\section*{Why does the density at a hard wall give the pressure, and what changes when the wall is curved?}

\textbf{Question.} A classical fluid at temperature $T$ and bulk pressure $p$ touches a wall. For a planar wall potential $V(z)$, how do I derive $p=-\int\rho(z)V'(z)\,dz$, and from it $p=k_BT\rho(0^+)$ for a hard wall? The second formula has the form of the ideal-gas law, so where have the interactions gone? For a hard spherical cavity of radius $R$ it should become $k_BT\rho(R^+)=p+2\gamma/R+d\gamma/dR$. How are $R$ and $\gamma$ defined there, and why does a derivative stand beside the Laplace term? How large are the terms for hard spheres at packing fractions from 0.30 to 0.49 with the Carnahan--Starling pressure?

\medskip
\textbf{Answer.} The force per unit area on a hard wall is $k_BT$ times the contact density. At a plane this force equals $p$, because moving the wall changes the volume of the fluid at fixed area and shape. Enlarging a sphere changes volume, area and curvature together, and these three changes give the three terms of the curved formula. The derivation below starts from the partition function.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The fluid consists of identical classical particles in three dimensions, in the grand canonical ensemble at temperature $T$ and chemical potential $\mu$. Write $\beta=1/k_BT$ and $\zeta=e^{\beta\mu}/\Lambda^3$ for the activity, with $\Lambda$ the thermal wavelength. Derivatives with respect to the position or radius of a wall are taken at fixed $T$ and $\mu$.
\item The particles interact through a pair potential $u(s)$ of finite range, where $s$ is the distance between centres. It is either smooth and stable, so that the partition sum converges, or the potential of hard spheres of diameter $\sigma$, taken as the limit of ever steeper smooth repulsions.
\item A wall is an external potential $V(\mathbf r)$ that acts on the particle centres and vanishes beyond a finite distance. The particle densities have the symmetry of the wall.
\item At the given $T$ and $\mu$ the bulk is a single homogeneous, isotropic fluid phase with density $\rho_b$ and pair distribution function $g(s)$. Far from a wall the one- and two-particle densities tend to $\rho_b$ and $\rho_b^2g(s)$, and the profile at one wall becomes independent of a second wall as that wall recedes. The pressure $p$ is the limit of $-\Omega/\mathcal V$ for large volume $\mathcal V$, where $\Omega$ is the grand potential.
\item The position of a hard wall is the surface that the particle \emph{centres} cannot cross. A planar hard wall excludes them from $z<0$. A cavity of radius $R$ excludes them from $r<R$, with the fluid outside. A solid ball of radius $R_s$ among hard spheres therefore has $R=R_s+\sigma/2$.
\end{enumerate}

\subsection*{2. What the partition function gives}

Let $B(\mathbf r)=e^{-\beta V(\mathbf r)}$ be the Boltzmann factor of the wall and $U_N$ the sum of the pair energies of $N$ particles. Then
\begin{equation}\label{eq:Xi}
\Xi=\sum_{N=0}^\infty\frac{\zeta^N}{N!}\int d^3r_1\cdots d^3r_N\,e^{-\beta U_N}\prod_{i=1}^N B(\mathbf r_i),\qquad \Omega=-k_BT\ln\Xi .
\end{equation}

\textbf{The density.} To obtain $\rho(\mathbf r)$, fix one particle at $\mathbf r$ and divide by $\Xi$. There are $N$ choices of that particle, which turns $1/N!$ into $1/(N-1)!$. The fixed particle contributes $\zeta B(\mathbf r)$ and its interaction with the others, and the sum over the others is again the ensemble of \eqref{eq:Xi}. Hence
\begin{equation}\label{eq:y}
\rho(\mathbf r)=B(\mathbf r)\,y(\mathbf r),\qquad y(\mathbf r)=\zeta\Big\langle e^{-\beta\sum_i u(|\mathbf r-\mathbf r_i|)}\Big\rangle ,
\end{equation}
where the average is taken in the presence of the wall.

The function $y$ is defined inside the wall too, and it is continuous where $B$ jumps. For smooth $u$ this holds because $\mathbf r$ enters the average through $u$ and not through $B$. For hard spheres, $y/\zeta$ is the probability that the ball of radius $\sigma$ around $\mathbf r$ contains no centre. Shifting the ball changes this probability by at most the mean number of centres in the region gained or lost. Since $\rho\le\zeta\max B$, that number is bounded by a constant times the shift, however steep the wall is. At a hard wall, then, the value of $y$ on the wall is the contact density, the limit of $\rho$ from the fluid side.

\textbf{Changing the wall.} Each term of \eqref{eq:Xi} contains a product of $N$ factors $B$. Varying them one at a time gives the same counting as before, so $\delta\Xi=\Xi\int y\,\delta B\,d^3r$ and
\begin{equation}\label{eq:var}
\delta\Omega=-k_BT\int y(\mathbf r)\,\delta B(\mathbf r)\,d^3r .
\end{equation}
For a smooth wall $\delta B=-\beta B\,\delta V$, and this reads $\delta\Omega=\int\rho\,\delta V\,d^3r$.

\textbf{Local force balance.} For smooth $u$ and $V$, take the gradient of $\rho=By$. The gradient of $B$ gives $-\beta\rho\nabla V$. The gradient of $y$ brings down $-\beta\sum_i\nabla u$, and fixing a second particle at $\mathbf r'$ expresses this sum through the pair density $\rho^{(2)}$. The result is the first Yvon--Born--Green equation,
\begin{equation}\label{eq:ybg}
k_BT\,\nabla\rho(\mathbf r)+\rho(\mathbf r)\nabla V(\mathbf r)=-\int d^3r'\,\rho^{(2)}(\mathbf r,\mathbf r')\,\nabla u(|\mathbf r-\mathbf r'|).
\end{equation}

\textbf{A particle as a wall.} A particle fixed at the origin of the bulk fluid acts on the others as the external potential $V=u(r)$. The density around it is $\rho_bg(r)$, by the definition of $g$. Also, \eqref{eq:y} for the bulk says that $\rho_b/\zeta$ is the ratio of the partition functions with and without this potential. With the excess chemical potential $\mu_{\rm ex}=k_BT\ln(\zeta/\rho_b)$,
\begin{equation}\label{eq:test}
\rho(r)\big|_{V=u}=\rho_b\,g(r),\qquad \Omega\big|_{V=u}-\Omega\big|_{V=0}=\mu_{\rm ex}.
\end{equation}

\subsection*{3. The planar wall}

Take a smooth $V(z)$ that tends to $+\infty$ as $z\to-\infty$, so that the density vanishes there. Integrate the $z$ component of \eqref{eq:ybg} from $-\infty$ to a plane $z_0$ far out in the bulk. With $s=|\mathbf r-\mathbf r'|$,
\begin{equation}\label{eq:int}
k_BT\rho_b+\int_{-\infty}^{\infty}\rho V'\,dz=\int_{-\infty}^{z_0}dz\int d^3r'\,\rho^{(2)}(\mathbf r,\mathbf r')\,u'(s)\,\frac{z'-z}{s}.
\end{equation}
The upper limit on the left has been extended to infinity because $V'=0$ beyond $z_0$.

The integrand on the right changes sign when $\mathbf r$ and $\mathbf r'$ are exchanged. Pairs with both members below $z_0$ therefore cancel, which is Newton's third law. The pairs that remain have $z<z_0<z'$. Both members lie within the range of $u$ from the plane $z_0$, where $\rho^{(2)}=\rho_b^2g(s)$.

For a given separation vector $\mathbf s=\mathbf r'-\mathbf r$ at polar angle $\theta<\pi/2$, the pair straddles the plane when $z$ lies in an interval of length $s\cos\theta$. The factor $(z'-z)/s$ supplies a second $\cos\theta$. The right side of \eqref{eq:int} is thus
\begin{equation}
2\pi\rho_b^2\int_0^\infty s^3g\,u'\,ds\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\frac{2\pi}{3}\rho_b^2\int_0^\infty s^3g\,u'\,ds ,
\end{equation}
and the force balance becomes
\begin{equation}\label{eq:vir}
-\int_{-\infty}^{\infty}\rho V'\,dz=k_BT\rho_b-\frac{2\pi}{3}\rho_b^2\int_0^\infty s^3g(s)\,u'(s)\,ds\equiv p_v .
\end{equation}
The left side is the force per unit area that the wall exerts on the fluid. The right side is built from bulk quantities, so this force is the same for every such wall potential, that is, for every smooth $V(z)$ that tends to $+\infty$ as $z\to-\infty$ and vanishes beyond a finite distance on the fluid side.

To identify $p_v$ with $p$, confine the fluid to a slab of large area $A$ between this wall and a second one at a distance $L$. Move the first wall by $\delta z$ into the fluid. Then $V(z)$ becomes $V(z-\delta z)$, so $\delta V=-V'\delta z$ and $\delta L=-\delta z$. Equation \eqref{eq:var} gives
\begin{equation}
\frac1A\frac{\partial\Omega}{\partial L}=\int\rho V'\,dz\;\longrightarrow\;-p_v\qquad(L\to\infty).
\end{equation}
By l'H\^opital's rule $\Omega/(AL)$ has the same limit, and by premise 4 that limit is $-p$. Hence $p_v=p$ and
\begin{equation}\label{eq:soft}
\boxed{\,p=-\int_{-\infty}^{\infty}\rho(z)\,V'(z)\,dz\,}
\end{equation}

\textbf{The hard limit.} Split the wall potential as $V=V_h+V_t$, where $V_h$ is a repulsion that will be made infinitely steep at $z=0$ and $V_t$ is a smooth, bounded tail. With $B_h=e^{-\beta V_h}$, equation \eqref{eq:y} gives
\begin{equation}
-\rho V'=k_BT\,y\,e^{-\beta V_t}\,B_h'-\rho V_t' .
\end{equation}
In the limit, $B_h$ becomes the unit step $\Theta(z)$ and $B_h'$ becomes $\delta(z)$. The delta function multiplies the continuous function $ye^{-\beta V_t}$, whose value at $z=0$ is $\rho(0^+)$. Equation \eqref{eq:soft} turns into
\begin{equation}\label{eq:tail}
p=k_BT\rho(0^+)-\int_0^\infty\rho(z)\,V_t'(z)\,dz ,
\end{equation}
and for a hard wall without a tail
\begin{equation}\label{eq:plane}
\boxed{\,p=k_BT\rho(0^+)\,}
\end{equation}

The interactions are contained in the value of $\rho(0^+)$. By \eqref{eq:vir}, the contact density differs from $\rho_b$ by $\beta$ times the interaction part of the bulk pressure.

The same limit can be taken in the pair potential. By \eqref{eq:test} and \eqref{eq:y}, $g\,e^{\beta u}$ is continuous, so for hard spheres $-gu'=k_BT\,g\,e^{\beta u}\,(e^{-\beta u})'$ becomes $k_BT\,g(\sigma^+)\,\delta(s-\sigma)$. With the packing fraction $\eta=\pi\rho_b\sigma^3/6$, equation \eqref{eq:vir} gives
\begin{equation}\label{eq:Z}
Z\equiv\frac{\beta p}{\rho_b}=1+\frac{2\pi}{3}\rho_b\sigma^3g(\sigma^+)=1+4\eta\,g(\sigma^+).
\end{equation}

\subsection*{4. The spherical cavity}

The cancellation of pair forces in \eqref{eq:int} used the fact that the wall normal is the same for both particles. Around a sphere, take two particles at radii $r$ and $r'$ whose position vectors enclose an angle $\vartheta$. The radial components of their mutual forces add up to
\begin{equation}
-\frac{u'(s)}{s}\,(\hat{\mathbf r}-\hat{\mathbf r}')\cdot(\mathbf r-\mathbf r')=-\frac{u'(s)}{s}\,(r+r')(1-\cos\vartheta),
\end{equation}
which is nonzero for an interacting pair with $\vartheta\neq0$. Pairs near the wall thus contribute to the radial force balance. Equation \eqref{eq:var} includes their contribution without requiring $\rho^{(2)}$.

Place the cavity in a large periodic box of volume $\mathcal V$, and let $W(R)=\Omega(R)-\Omega(0)$ be the reversible work of creating it. Here $B=\Theta(r-R)$, so $\partial B/\partial R=-\delta(r-R)$. Since $y$ is continuous and equals $\rho(R^+)$ on the surface, \eqref{eq:var} gives
\begin{equation}\label{eq:dW}
\frac{dW}{dR}=k_BT\int y(r)\,\delta(r-R)\,d^3r=4\pi R^2\,k_BT\rho(R^+).
\end{equation}
The normal force per unit area is again $k_BT$ times the contact density.

Now define $\gamma(R)$ as the excess grand potential per unit area, with both the volume and the area measured at the radius $R$ of premise 5. With $v_R=4\pi R^3/3$, this means $\Omega(R)=-p(\mathcal V-v_R)+4\pi R^2\gamma(R)$. Subtracting $\Omega(0)=-p\mathcal V$ leaves
\begin{equation}\label{eq:gam}
W(R)=\frac{4\pi}{3}R^3p+4\pi R^2\gamma(R).
\end{equation}
This is a definition, so it involves no expansion in the curvature. At fixed $T$ and $\mu$ the pressure is constant, and
\begin{equation}
\frac{dW}{dR}=4\pi R^2p+8\pi R\,\gamma+4\pi R^2\frac{d\gamma}{dR}.
\end{equation}
Equate this to \eqref{eq:dW} and divide by $4\pi R^2$. For every $R>0$, under premises 1 to 5,
\begin{equation}\label{eq:sphere}
\boxed{\,k_BT\rho(R^+)=p+\frac{2\gamma(R)}{R}+\frac{d\gamma}{dR}\,}
\end{equation}
The first term is the work against the bulk pressure, the second is the work of adding area, and the third is the change in the cost of each unit of area as the curvature changes.

\textbf{Large radii.} If $\gamma$ tends to a finite limit $\gamma_\infty$ and $d\gamma/dR\to0$, then \eqref{eq:sphere} reduces to \eqref{eq:plane}. The two surface terms together equal $R^{-2}\,d(R^2\gamma)/dR$, so a term $c_nR^{-n}$ in $\gamma$ contributes $(2-n)c_nR^{-n-1}$ to $k_BT\rho(R^+)$. In particular, $\gamma_\infty$ contributes $2\gamma_\infty/R$, and a term in $R^{-2}$ contributes nothing.

\textbf{Another dividing surface.} The work $W$ and the contact density do not depend on where the area is measured, but $\gamma$ does. Choose $R_s=R-\ell$ with constant $\ell$, and define $\gamma_s$ by $W=4\pi R_s^3p/3+4\pi R_s^2\gamma_s$. Comparison with \eqref{eq:gam}, and differentiation with \eqref{eq:dW}, give
\begin{align}
\gamma_s&=\frac{R^2}{R_s^2}\,\gamma+\frac{R^3-R_s^3}{3R_s^2}\,p,\label{eq:shift}\\
k_BT\rho(R^+)&=\frac{R_s^2}{R^2}\left(p+\frac{2\gamma_s}{R_s}+\frac{d\gamma_s}{dR_s}\right).
\end{align}
In the planar limit $\gamma_s=\gamma_\infty+p\ell$. The form \eqref{eq:sphere}, without a prefactor, belongs to the choice $\ell=0$.

\textbf{Fluid inside the sphere.} If the centres are confined to $r<R$, then $B=\Theta(R-r)$ and \eqref{eq:var} gives $d\Omega/dR=-4\pi R^2k_BT\rho(R^-)$. Define $\gamma_{\rm in}$ by $\Omega=-pv_R+4\pi R^2\gamma_{\rm in}$, where $p$ is the pressure of the bulk reservoir at the same $T$ and $\mu$. Differentiating gives
\begin{equation}\label{eq:in}
k_BT\rho(R^-)=p-\frac{2\gamma_{\rm in}}{R}-\frac{d\gamma_{\rm in}}{dR},
\end{equation}
with the signs of both surface terms reversed.

\subsection*{5. Two checks with hard spheres}

In each check the work and the contact density are calculated separately.

\textbf{A small cavity at any fluid density.} By \eqref{eq:Xi}, $e^{-\beta W}$ is the probability $P_0$ that a given ball of radius $R$ in the bulk contains no centre. For $R\le\sigma/2$ the ball holds at most one centre, so the probability that it is occupied equals the mean occupation $\rho_bv_R$. Therefore
\begin{equation}
\beta W=-\ln(1-\rho_bv_R),\qquad \frac{\beta}{4\pi R^2}\frac{dW}{dR}=\frac{\rho_b}{1-\rho_bv_R}.
\end{equation}
On the other hand, \eqref{eq:y} says that $\rho(R^+)/\zeta$ is the probability that a ball of radius $\sigma$ centred on the cavity surface is empty, given that the cavity is empty. Since $2R\le\sigma$, this ball contains the whole cavity. The conditional probability is then the bulk probability $\rho_b/\zeta$ divided by $P_0$. So $\rho(R^+)=\rho_b/(1-\rho_bv_R)$, in agreement with \eqref{eq:dW}.

\textbf{A cavity with $R\ge\sigma/2$ at second order in the density.} Expanding \eqref{eq:Xi} and \eqref{eq:y} in the activity gives
\begin{align}
\ln\Xi&=\zeta\int B\,d^3r-\frac{\zeta^2}{2}\iint B(\mathbf r)B(\mathbf r')\,\Theta(\sigma-s)\,d^3r\,d^3r'+O(\zeta^3),\label{eq:exp}\\
y(\mathbf r)&=\zeta-\zeta^2\int B(\mathbf r')\,\Theta(\sigma-s)\,d^3r'+O(\zeta^3).\label{eq:yexp}
\end{align}
Terms of third order are dropped for the rest of this check. With $v=4\pi\sigma^3/3$, the bulk case $B=1$ gives $\rho_b=\zeta-v\zeta^2$ and $\beta p=\rho_b+v\rho_b^2/2$.

Start with the contact density. The integral in \eqref{eq:yexp} is $v$ minus the volume $v_c$ that the ball of radius $\sigma$ shares with the cavity, so $\rho(R^+)=\rho_b+v_c\rho_b^2$. Seen from a point on the surface, a point at distance $s$ and at angle $\theta$ from the inward normal lies in the cavity if $\cos\theta>s/2R$. This is a solid angle $2\pi(1-s/2R)$, and
\begin{equation}
v_c=\int_0^\sigma2\pi s^2\left(1-\frac{s}{2R}\right)ds=\frac{2\pi\sigma^3}{3}-\frac{\pi\sigma^4}{4R}.
\end{equation}
The first term is $v/2$, so
\begin{equation}\label{eq:direct}
\rho(R^+)=\beta p-\frac{\pi\rho_b^2\sigma^4}{4R}.
\end{equation}
For $R\to\infty$ this confirms \eqref{eq:plane} at this order.

Next take the work. Insert $B=1-\chi$ in \eqref{eq:exp}, where $\chi$ is 1 in the cavity and 0 outside, and subtract the result from the bulk value of $\ln\Xi$. This gives
\begin{equation}
\beta W=(\zeta-v\zeta^2)\,v_R+\tfrac12\zeta^2J=\rho_bv_R+\tfrac12\rho_b^2J,
\end{equation}
where $J$ is the integral of $\Theta(\sigma-s)$ over pairs of points that both lie in the cavity. At a fixed separation $s\le2R$, the first point ranges over the overlap of two balls of radius $R$. That overlap consists of two caps, with total volume $2\int_{s/2}^R\pi(R^2-x^2)\,dx=v_R-\pi R^2s+\pi s^3/12$. Hence
\begin{equation}
J=\int_0^\sigma4\pi s^2\left(v_R-\pi R^2s+\frac{\pi s^3}{12}\right)ds=v\,v_R-\pi^2R^2\sigma^4+\frac{\pi^2\sigma^6}{18}.
\end{equation}
The terms of $\beta W$ proportional to $v_R$ add up to $\beta p\,v_R$, and the definition \eqref{eq:gam} leaves
\begin{equation}\label{eq:low}
\beta\gamma(R)=-\frac{\pi\rho_b^2\sigma^4}{8}\left(1-\frac{\sigma^2}{18R^2}\right).
\end{equation}
In $2\gamma/R+d\gamma/dR$ the term in $R^{-2}$ drops out, and the constant term gives $-k_BT\pi\rho_b^2\sigma^4/4R$. Equation \eqref{eq:sphere} thus reproduces \eqref{eq:direct}. Without $d\gamma/dR$, a term in $R^{-3}$ would be left over that the direct calculation does not contain.

\subsection*{6. Numbers for the Carnahan--Starling fluid}

As the model, assume that hard spheres form a single fluid phase up to $\eta=0.49$ with the Carnahan--Starling equation of state,
\begin{equation}\label{eq:CS}
Z=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}.
\end{equation}
The numbers that follow belong to this model. At the planar wall, \eqref{eq:plane} gives
\begin{equation}\label{eq:n0}
\rho(0^+)\,\sigma^3=\beta p\,\sigma^3=\frac{6\eta}{\pi}Z .
\end{equation}

For the curved wall choose $R=\sigma$. This cavity has the same potential as a fixed fluid particle, so \eqref{eq:test} determines both its contact density and its work from the equation of state. Solving \eqref{eq:Z} for $g(\sigma^+)$ gives
\begin{equation}\label{eq:ns}
\rho(\sigma^+)\,\sigma^3=\frac{6\eta}{\pi}\,\frac{Z-1}{4\eta}=\frac{6\eta}{\pi}\,\frac{1-\eta/2}{(1-\eta)^3}.
\end{equation}
The work is $W(\sigma)=\mu_{\rm ex}$. The excess free energy per particle $f_{\rm ex}$ obeys $\eta\,d(\beta f_{\rm ex})/d\eta=Z-1$ and vanishes at $\eta=0$, and $\mu_{\rm ex}=d(\rho_bf_{\rm ex})/d\rho_b$. Therefore
\begin{align}
\beta f_{\rm ex}&=\int_0^\eta\frac{4-2\eta'}{(1-\eta')^3}\,d\eta'=\frac{4\eta-3\eta^2}{(1-\eta)^2},\\
\beta\mu_{\rm ex}&=\beta f_{\rm ex}+Z-1=\frac{8\eta-9\eta^2+3\eta^3}{(1-\eta)^3}.
\end{align}
The volume term of \eqref{eq:gam} at $R=\sigma$ is $4\pi\sigma^3\beta p/3=8\eta Z$, so
\begin{equation}\label{eq:gs}
\beta\sigma^2\gamma(\sigma)=\frac{\beta\mu_{\rm ex}-8\eta Z}{4\pi}=-\frac{\eta^2(17+5\eta-8\eta^2)}{4\pi(1-\eta)^3}.
\end{equation}
The contact theorem \eqref{eq:sphere} now fixes the remaining unknown, the slope $\gamma'=d\gamma/dR$. Subtracting \eqref{eq:n0} and twice \eqref{eq:gs} from \eqref{eq:ns} gives
\begin{equation}\label{eq:slope}
\beta\sigma^3\gamma'(\sigma)=-\frac{\eta^2(1+7\eta-4\eta^2)}{2\pi(1-\eta)^3}.
\end{equation}
For small $\eta$, \eqref{eq:gs} and \eqref{eq:slope} reduce to $-17\eta^2/4\pi$ and $-\eta^2/2\pi$. These are the value and the slope of \eqref{eq:low} at $R=\sigma$, which were obtained without the theorem.

In the table, the third, fourth and fifth columns are the three terms on the right of \eqref{eq:sphere} in units of $k_BT/\sigma^3$, and up to rounding they add to the last column. The third column is also the planar contact density $\rho(0^+)\sigma^3$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\eta$ & $\rho_b\sigma^3$ & $\beta p\sigma^3$ & $2\beta\sigma^2\gamma(\sigma)$ & $\beta\sigma^3\gamma'(\sigma)$ & $\rho(\sigma^+)\sigma^3$\\
\hline
0.30 & 0.573 & 2.277 & $-0.743$ & $-0.114$ & 1.420\\
0.35 & 0.668 & 3.480 & $-1.262$ & $-0.210$ & 2.008\\
0.40 & 0.764 & 5.291 & $-2.089$ & $-0.373$ & 2.829\\
0.45 & 0.859 & 8.066 & $-3.415$ & $-0.647$ & 4.003\\
0.49 & 0.936 & 11.376 & $-5.050$ & $-0.999$ & 5.326\\
\hline
\end{tabular}
\end{center}

The negative sign of $\gamma$ belongs to the dividing surface at $R$. Measured at the surface of the solid ball, $R_s=\sigma/2$, the same work gives $\gamma_s=4\gamma+7p\sigma/6$ by \eqref{eq:shift}. This is positive at both ends of the range: $\beta\sigma^2\gamma_s=1.17$ at $\eta=0.30$ and $3.17$ at $\eta=0.49$.

The contact density at the plane is 3.97 times the bulk density at $\eta=0.30$ and 12.2 times the bulk density at $\eta=0.49$. The polynomials in the numerators of \eqref{eq:gs} and \eqref{eq:slope} are positive for $0<\eta<1$, so both surface terms lower the contact density at the cavity below the planar value. The ratio $\rho(\sigma^+)/\rho(0^+)$ is 0.624 at $\eta=0.30$ and 0.468 at $\eta=0.49$. Keeping the Laplace term $2\gamma/R$ and dropping $d\gamma/dR$ would overestimate $\rho(\sigma^+)$ by 8.1\% and 18.8\% at these two packing fractions.

The contact density at the plane is compared in the figure with that at the cavity $R=\sigma$, with and without the term $d\gamma/dR$, for the Carnahan--Starling fluid from $\eta=0.30$ to 0.49. The Laplace term accounts for most of the drop from the planar value, and the derivative supplies the rest, a gap that widens as $\eta$ grows. Both contact densities lie above the bulk density $\rho_b$ and rise much faster than it does.

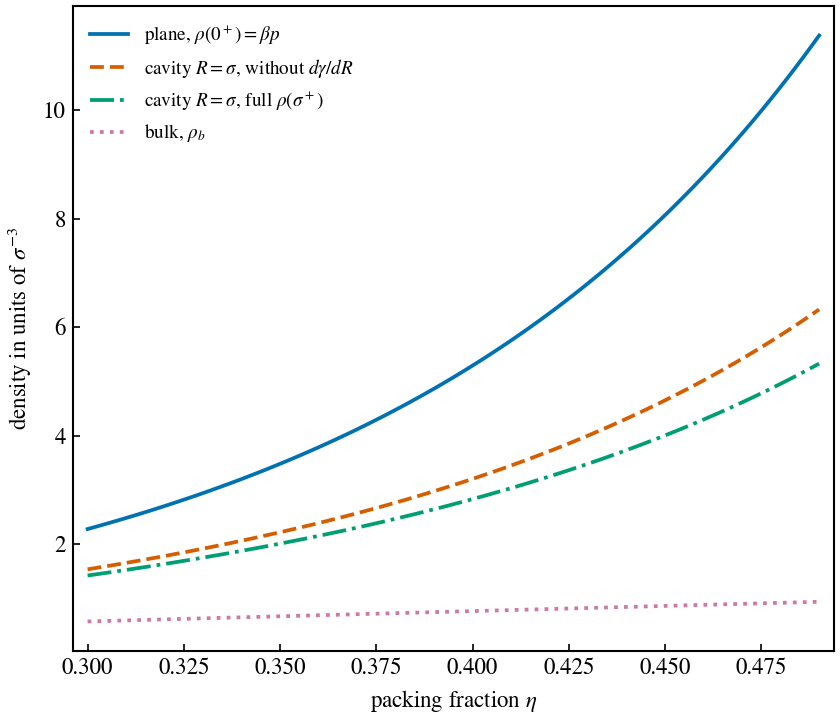

